## Worked problem: Efimov trimers at a Feshbach resonance

**Problem.** Three identical bosons have the mass of Cs-133, $m=$ 132.905 amu. They interact through zero-range pair forces with the model scattering length

$$a(B)=a_{\rm bg}\left(1-\frac{\Delta}{B-B_0}\right),$$

with assumed parameters $B_0=$ 800 G, $\Delta=$ 80 G and $a_{\rm bg}=$ 80 nm. Trimer energies are written $E_n=-\hbar^2\kappa_n^2/m$, measured from three free atoms at rest. A short-range three-body condition fixes the reference level at an assumed $1/\kappa_0=$ 40 nm.

(a) Derive the ratio of successive trimer energies at $B=B_0$.
(b) Find $|E_n|/h$ and the rms pair distance $d_n$ for $n=0,1,2$, where $n$ increases towards weaker binding.
(c) At which field is $a=-10\,d_1$?

**Solution.**

**(a) The integral equation.** Let $\mathbf p_i$ be the wave vectors, with $\sum_i\mathbf p_i=0$. Away from contact the atoms are free, so an $s$-wave trimer has

$$\Psi=\frac{\chi(p_1)+\chi(p_2)+\chi(p_3)}{\kappa^2+\tfrac12(p_1^2+p_2^2+p_3^2)} .$$

Fix $\mathbf p_1=\mathbf p$ and let $\mathbf k=(\mathbf p_2-\mathbf p_3)/2$. The denominator becomes $k^2+\lambda^2$ with $\lambda=\sqrt{\kappa^2+3p^2/4}$. Transformed from $\mathbf k$ to the pair separation $r$, the first term gives

$$\frac{\chi(p)e^{-\lambda r}}{4\pi r}=\frac{\chi(p)}{4\pi}\left(\frac1r-\lambda+\dots\right).$$

The other two terms are equal and finite at $r=0$. The contact condition $\Psi\propto 1/r-1/a$ then yields the Skorniakov–Ter-Martirosian equation

$$\left(\lambda-\frac1a\right)\chi(p)=\frac1{\pi^2}\int d^3q\,\frac{\chi(q)}{\kappa^2+p^2+q^2+\mathbf p\cdot\mathbf q}.$$

At $B=B_0$, $1/a=0$. The angular integral leaves

$$\lambda\,p\,\chi(p)=\frac2\pi\int_0^\infty dq\,q\,\chi(q)\ln\frac{\kappa^2+p^2+q^2+pq}{\kappa^2+p^2+q^2-pq}.$$

Substitute $p=(2\kappa/\sqrt3)\sinh\xi$, $q=(2\kappa/\sqrt3)\sinh\eta$ and $\varphi(\xi)=\lambda p\chi$. With

$$L(t)=\ln\frac{2\cosh t+1}{2\cosh t-1},$$

the logarithm equals $L(\xi-\eta)-L(\xi+\eta)$. Continuing $\varphi$ as an odd function gives

$$\varphi(\xi)=\frac4{\sqrt3\,\pi}\int_{-\infty}^{\infty}L(\xi-\eta)\,\varphi(\eta)\,d\eta .$$

This convolution is solved by $\varphi=\sin s\xi$ if $1=\frac{4}{\sqrt3\pi}\int L(t)\cos st\,dt$. To evaluate the integral, write

$$L(t)=\int_{\pi/3}^{2\pi/3}\frac{\sin\theta\,d\theta}{\cosh t+\cos\theta},\qquad
\int_{-\infty}^{\infty}\frac{\cos st\,dt}{\cosh t+\cos\theta}=\frac{2\pi\sinh s\theta}{\sin\theta\,\sinh\pi s}.$$

Integration over $\theta$ gives $2\pi\sinh(\pi s/6)/[s\cosh(\pi s/2)]$, hence

$$s\cosh\frac{\pi s}2=\frac8{\sqrt3}\sinh\frac{\pi s}6 ,\qquad s_0= 1.00624.$$

For $p\gg\kappa$, $\xi\simeq\ln(\sqrt3p/\kappa)$, so

$$\chi\propto p^{-2}\sin\!\left[s_0\ln(\sqrt3\,p/\kappa)\right].$$

The three-body condition fixes this phase modulo $\pi$, because a change of overall sign leaves the state unchanged. Successive levels therefore obey $s_0\ln(\kappa_n/\kappa_{n+1})=\pi$, and

$$\frac{E_{n+1}}{E_n}=e^{-2\pi/s_0}=\frac1{515.0} .$$

**(b) Energies and sizes.** Define $R^2=(r_{12}^2+r_{23}^2+r_{31}^2)/3$, so that $d_n=\sqrt{\langle R^2\rangle}$. In the corresponding six coordinates the kinetic energy is $-(\hbar^2/2m)\nabla_6^2$.

At zero energy $\chi=p^{-2+is_0}$ makes $\Psi$ homogeneous of degree $-4+is_0$ in momentum. Its six-dimensional Fourier transform is $R^{-2-is_0}\Phi(\Omega)$, where $\Omega$ denotes the hyperangles. Laplace's equation gives $\Phi$ the angular eigenvalue $s_0^2+4$. The contact condition at $1/a=0$ has no length scale, so the same $\Phi$ serves at finite energy. Writing $\psi=R^{-5/2}f(R)\Phi(\Omega)$,

$$-f''-\frac{s_0^2+\frac14}{R^2}f=-2\kappa^2f,\qquad f=\sqrt R\,K_{is_0}(\sqrt2\,\kappa R).$$

Let $x=\sqrt2\kappa R$, $c=s_0^2+\frac14$, and let primes now mean $d/dx$. The differential equation implies

$$\frac{d}{dx}\left[x^3f'^2-(x^3-cx)f^2-3x^2ff'+3xf^2\right]=(4c+3-6x^2)f^2 .$$

The bracket vanishes at both ends, so $\langle x^2\rangle=2(1+s_0^2)/3$ and

$$d_n=\frac1{\kappa_n}\sqrt{\frac{1+s_0^2}{3}},\qquad \frac{|E_n|}{h}=\frac{\hbar\kappa_n^2}{2\pi m},\qquad \kappa_n=\kappa_0e^{-n\pi/s_0}.$$

The three curves run together at small $R$ and break away one after another, each 22.7 times farther out than the one before. Plotted is $(-1)^nf/\sqrt R=(-1)^nK_{is_0}(\sqrt2\,\kappa_nR)$ for $n=0,1,2$ at $B=B_0$, with $1/\kappa_0=$ 40 nm. Each more weakly bound level has one more node in the range shown.

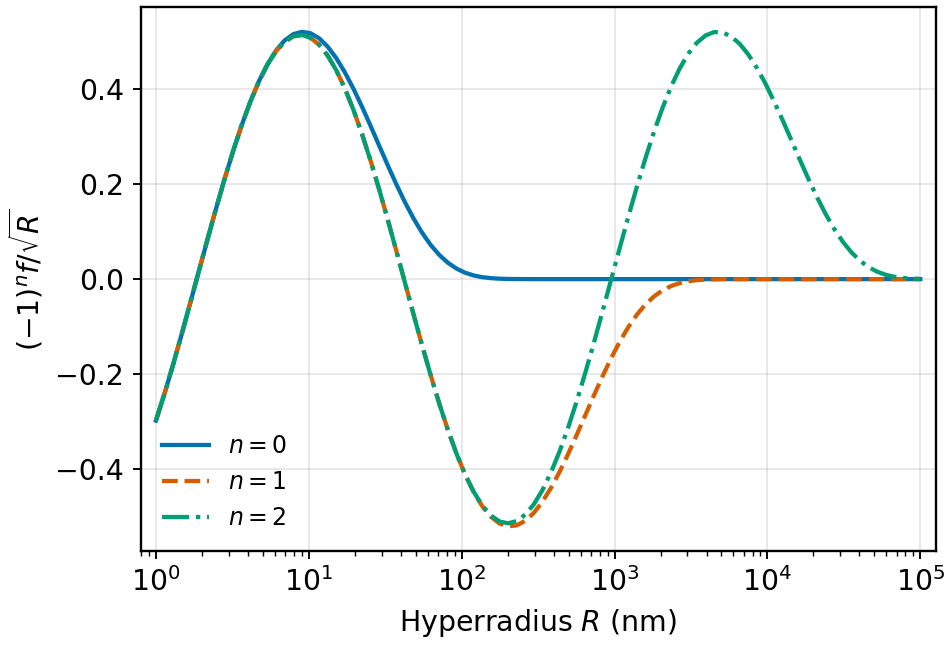

| $n$ | $\lvert E_n\rvert/h$ (Hz) | $d_n$ (nm) |
|---|---|---|
| 0 | 4.75 × 10⁴ | 32.8 |
| 1 | 92.3 | 744 |
| 2 | 0.179 | 1.69 × 10⁴ |

**(c) The field.** Solving $a(B)=-10\,d_1$ for the detuning gives

$$B-B_0=\frac{a_{\rm bg}\Delta}{a_{\rm bg}+10\,d_1}.$$

With $10\,d_1=$ 7440 nm, the detuning is 0.852 G and the field is $B=$ 800.85 G. These numbers belong to the model with the assumed resonance and three-body parameters.